\section*{Streamline tilt in a downflow room with side returns}

\subsection*{The flow and its premises}

Air enters a mask inspection room through a full ceiling at height $H$, with uniform downward speed $U$ and no sideways velocity. The floor is solid, and the air leaves at both sides. Let $x$ be the horizontal distance from the symmetry plane and $y$ the height above the floor. The flow is taken as steady, two-dimensional, inviscid and of constant density, with gravity absorbed in the pressure. The side returns at $x=\pm L$ span the full height and accept the velocity profile found below.

Define the stream function $\psi$ by $u=\partial\psi/\partial y$ and $v=-\partial\psi/\partial x$, and seek a flow of the form $\psi=x f(y)$. The vorticity is then $\omega=-x f''$. In steady, plane, inviscid flow it is conserved along streamlines, $u\,\omega_x+v\,\omega_y=0$, which gives
\begin{equation}
 f f'''=f'f'' .
\end{equation}
Where $f>0$, this says that $f''/f$ is a constant. The boundary conditions are $f(0)=0$, $f(H)=U$ and $f'(H)=0$. A zero or positive constant gives $f\propto y$ or a hyperbolic sine, whose slope cannot vanish at $H$. The constant is therefore $-k^2$, with $\cos kH=0$. Downflow at every height above the floor selects the smallest root:
\begin{equation}
 \psi=Ux\sin ky,\qquad k=\frac{\pi}{2H}.
\end{equation}
The velocities are $u=Ukx\cos ky$ and $v=-U\sin ky$. The flow through a vertical line at $x$ is $\int_0^H u\,dy=Ux$, equal to the supply through the ceiling between $0$ and $x$.

For $x\ge 0$, let $\theta$ be the tilt of the streamline from the downward vertical. Then $\tan\theta=u/|v|$, or
\begin{equation}
 \tan\theta=a,\qquad a=\frac{\pi x}{2H}\cot\frac{\pi y}{2H}.
\end{equation}

\subsection*{What dimensional analysis gives}

The tilt could depend on $x$, $y$, $H$, $U$ and the air density. The density alone contains mass, and among the remaining quantities $U$ alone contains time. Neither can enter a dimensionless angle, so
\begin{equation}
 \theta=F\!\left(\frac{x}{H},\frac{y}{H}\right).
\end{equation}
Low and high supply speeds thus give the same tilt in this model, with no crossover and no correction in $U$. The half-width $L$ sets the largest $x$ in the room, but does not change the tilt at a fixed point.

\subsection*{Distance from the symmetry plane}

At fixed height, $a$ is proportional to $x$. Expanding the arctangent for small $a$, and using $\arctan a=\pi/2-\arctan(1/a)$ for large $a$, gives
\begin{equation}
 \theta=a-\frac{a^3}{3}+\cdots\quad(a\ll1),\qquad
 \theta=\frac{\pi}{2}-\frac1a+\frac{1}{3a^3}-\cdots\quad(a\gg1).
\end{equation}
The angles are in radians. Define the crossover by $a=1$, where the two expansion parameters $a$ and $1/a$ are equal:
\begin{equation}
 x_1=\frac{2H}{\pi}\tan\frac{\pi y}{2H}.
\end{equation}
Inside $x_1$ the air moves mainly downward; outside it, mainly sideways.

\subsection*{Height above the floor}

Near the floor, $ky$ is small and $\cot ky=1/(ky)-ky/3-\cdots$. Near the ceiling, put $d=H-y$, so that $\cot ky=\tan kd$. The two limits are
\begin{align}
 \tan\theta&=\frac{x}{y}\left(1-\frac{\pi^2y^2}{12H^2}+\cdots\right)
 &&(y\ll H),\\
 \tan\theta&=\frac{\pi^2x d}{4H^2}\left(1+\frac{\pi^2d^2}{12H^2}+\cdots\right)
 &&(d\ll H).
\end{align}
For $0<z<\pi/2$, $\tan z>z$. The leading floor form therefore lies above the full result and the leading ceiling form lies below it, at every height between floor and ceiling. These leading forms never meet. The crossover is instead set by equal expansion parameters, $ky=kd$, which gives $y=H/2$ and $\tan\theta=\pi x/(2H)$.

\subsection*{Ceiling height}

Now hold the point $(x,y)$ fixed and vary $H$. Since $\tan\theta=xk\cot ky$,
\begin{equation}
 \frac{d}{dk}(k\cot ky)=\frac{\sin 2ky-2ky}{2\sin^2ky}<0 .
\end{equation}
A higher ceiling means a smaller $k$, and hence a larger tilt. For $H\gg y$, the floor expansion applies and $\tan\theta$ rises toward $x/y$. For a ceiling just above the point, substituting $H=y+d$ gives
\begin{equation}
 \tan\theta=\frac{\pi^2x d}{4y^2}\left(1-\frac{2d}{y}+\cdots\right).
\end{equation}
Its leading term meets the high-ceiling value $x/y$ at
\begin{equation}
 H_1=y\left(1+\frac{4}{\pi^2}\right).
\end{equation}

\subsection*{The tilt limit as a design parameter}

For a permitted tilt $\theta_c$, solving for $x$ gives the half-width of the acceptable zone:
\begin{equation}
 x_c=\frac{2H}{\pi}\tan\theta_c\,\tan\frac{\pi y}{2H}.
\end{equation}
With $x_1$ from above, a strict limit and a loose limit give
\begin{align}
 x_c&=x_1\left(\theta_c+\frac{\theta_c^3}{3}+\cdots\right)
 &&(\theta_c\ll1),\\
 x_c&=x_1\left(\frac1\beta-\frac{\beta}{3}-\cdots\right)
 &&\left(\beta=\frac{\pi}{2}-\theta_c\ll1\right).
\end{align}
The crossover $\tan\theta_c=1$ gives $x_c=x_1$. Since $\tan\theta<x/y$, a simple sufficient condition also follows: every point with $x\le y\tan\theta_c$ meets the limit, whatever the ceiling height above it.

\subsection*{Numbers for the mask inspection room}

Take a room with $H=3$~m and $L=2$~m, an inspection plane at $y=1.2$~m, and a tilt limit of $14^\circ$. The acceptable half-width at three heights is:

\begin{center}
\begin{tabular}{cccc}
\hline
$y$ (m) & floor form (m) & full $x_c$ (m) & ceiling form (m)\\
\hline
0.6 & 0.150 & 0.155 & 0.379\\
1.2 & 0.299 & 0.346 & 0.505\\
2.4 & 0.598 & 1.47 & 1.52\\
\hline
\end{tabular}
\end{center}

The floor form is $y\tan\theta_c$, and the ceiling form is $4H^2\tan\theta_c/[\pi^2(H-y)]$. They bracket the full value in each row. At the inspection plane, the first correction to the floor form multiplies it by $1+\pi^2y^2/(12H^2)$ and gives 0.339~m.

The plot below shows the acceptable half-width against the height above the floor, with $H=3$~m and $\theta_c=14^\circ$ held fixed. The full $x_c$ leaves the floor form as the height increases and approaches the ceiling form near the ceiling. It reaches the room edge, $L=2$~m, only in the upper part of the room.

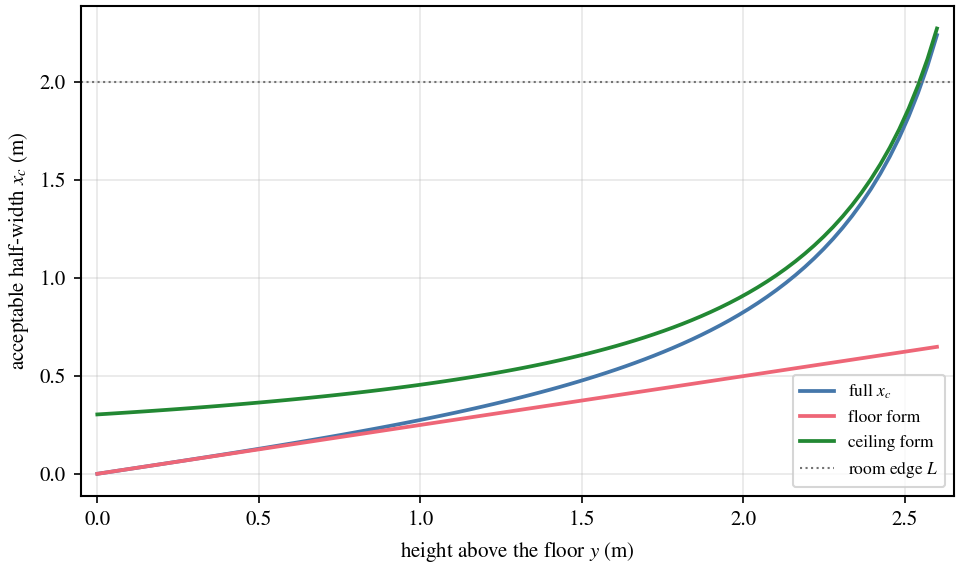

A mask point at $x=0.32$~m on this plane has a tilt of $13.0^\circ$ and passes. At the room edge, $x=L$, the tilt is $55.2^\circ$ and the limit is exceeded. At that edge the limit is met at heights of at least 2.55~m. The crossover to mainly sideways flow on the inspection plane lies at $x_1=1.39$~m.

The ceiling-height crossover is $H_1=1.69$~m, so this room lies on its high-ceiling side. For the same mask point, raising the ceiling without bound would bring the tilt toward $14.9^\circ$, above the limit. Setting $\tan\theta=\tan\theta_c$ and solving for $H$ gives a greatest permitted ceiling height of 4.30~m. The high-ceiling expansion with its first correction gives
\begin{equation}
 H_{\max}\approx \pi y\left[12\left(1-\frac{y\tan\theta_c}{x}\right)\right]^{-1/2},
\end{equation}
or 4.27~m. Changing $U$ alters neither height. Within this model, the mask point can be kept within the limit by moving it toward the symmetry plane, raising it toward the ceiling, or keeping the ceiling below $H_{\max}$.